# Erase inhibition: is the word line really floating?

**Conventions**

- The well steps from 0 to $V_e>0$ at $t=0$ and stays there for a pulse time $t_p$.
- The word line starts at 0. It has constant capacitance $C_w$ to the well and $C_p$ to nodes fixed at ground. $C=C_w+C_p$.
- Erase stress $S$ = well potential minus word-line potential $V$.

**Where the assumption enters**

For $t>0$ the word-line charge is
$$Q=C_w(V-V_e)+C_pV .$$
Floating means $dQ/dt=0$. Since $Q=0$ before the step, $Q=0$ after it:
$$V=\frac{C_w}{C}V_e,\qquad S_0=V_e-V=\frac{C_p}{C}V_e .$$
The assumption enters where $Q$ keeps its initial value throughout the pulse.

**Dropping it**

Let an ohmic conductance $G$ connect the word line to ground. Then $dQ/dt=-GV$. With $V_e$ constant after the step,
$$C\frac{dV}{dt}=-GV,\qquad V(0^+)=\frac{C_w}{C}V_e .$$
The starting value is the floating result, because the finite leakage current moves no charge during an instantaneous step. Hence
$$S(t)=V_e\left(1-\frac{C_w}{C}e^{-t/\tau}\right),\qquad \tau=\frac{C}{G}.$$
Expanding to first order in $t/\tau$:
$$S(t)\approx S_0+\Delta S_1,\qquad \Delta S_1=V_e\frac{C_w}{C}\frac{t}{\tau}=\frac{V_eC_wG\,t}{C^2}.$$
The sign is positive: leakage pulls the word line back toward ground and adds erase stress.

For $x>0$, $x-x^2/2<1-e^{-x}<x$. So $\Delta S_1$ overestimates the full correction, by less than $V_e(C_w/C)(t/\tau)^2/2$.

**Relative size and ceiling**

$$\frac{\Delta S_1}{S_0}=\frac{C_w}{C_p}\frac{t}{\tau}.$$
For $t\gg\tau$ the stress tends to $V_e$, so the full correction stays below $V_eC_w/C$. Relative to $S_0$ this ceiling is $C_w/C_p$, whatever the value of $G$.

**Pad-dominated test array**

Model: erase step 18 V, pulse 1 ms, and assumed values $C_w$ = 20 fF, $C_p$ = 1 pF (probe pad included) and $G$ = 10⁻¹⁰ A/V. Then $\tau$ = 10.2 ms and $t_p/\tau$ = 0.0980.

| Quantity at $t_p$ | Value |
|---|---|
| Floating stress $S_0$ | 17.65 V |
| First correction $\Delta S_1$ | 34.6 mV |
| Full ohmic correction | 33.0 mV |
| Ceiling $V_eC_w/C$ | 353 mV |
| $\Delta S_1/S_0$ | 0.196 % |

The correction is below one percent of $S_0$. The pad contributes to this through the factor $C_w/C_p$: even without leakage the word line rises by just 0.353 V, and leakage can remove no more than that. The floating stress is already 98.0 % of $V_e$.

**Consequence**

In this model, setting $G=0$ lowers the final stress by the full ohmic correction and leaves $S_0$. Lowering $C_p$ reduces $S_0$, since
$$\frac{\partial S_0}{\partial C_p}=\frac{V_eC_w}{C^2}>0 .$$
At fixed $V_e$, $C_w$, $G$ and $t$, however, $\Delta S_1\propto 1/C^2$: a smaller pad capacitance improves the floating inhibition and raises the first leakage correction.

The two curves separate as $C_p$ is reduced: the floating stress $S_0$ keeps falling, while the stress with leakage, $S(t_p)$, dips only slightly and then returns toward $V_e$. Both are plotted against $C_p$ at fixed $V_e$ = 18 V, $C_w$ = 20 fF, $G$ = 10⁻¹⁰ A/V and $t_p$ = 1 ms, with the full ohmic correction included in $S(t_p)$.

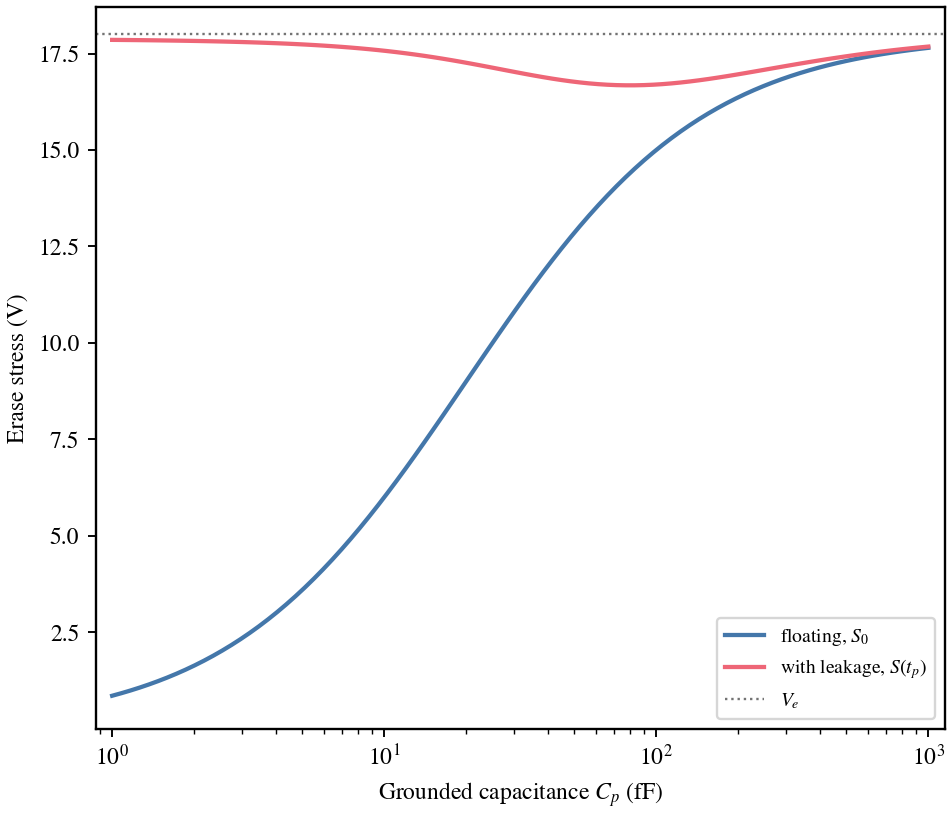

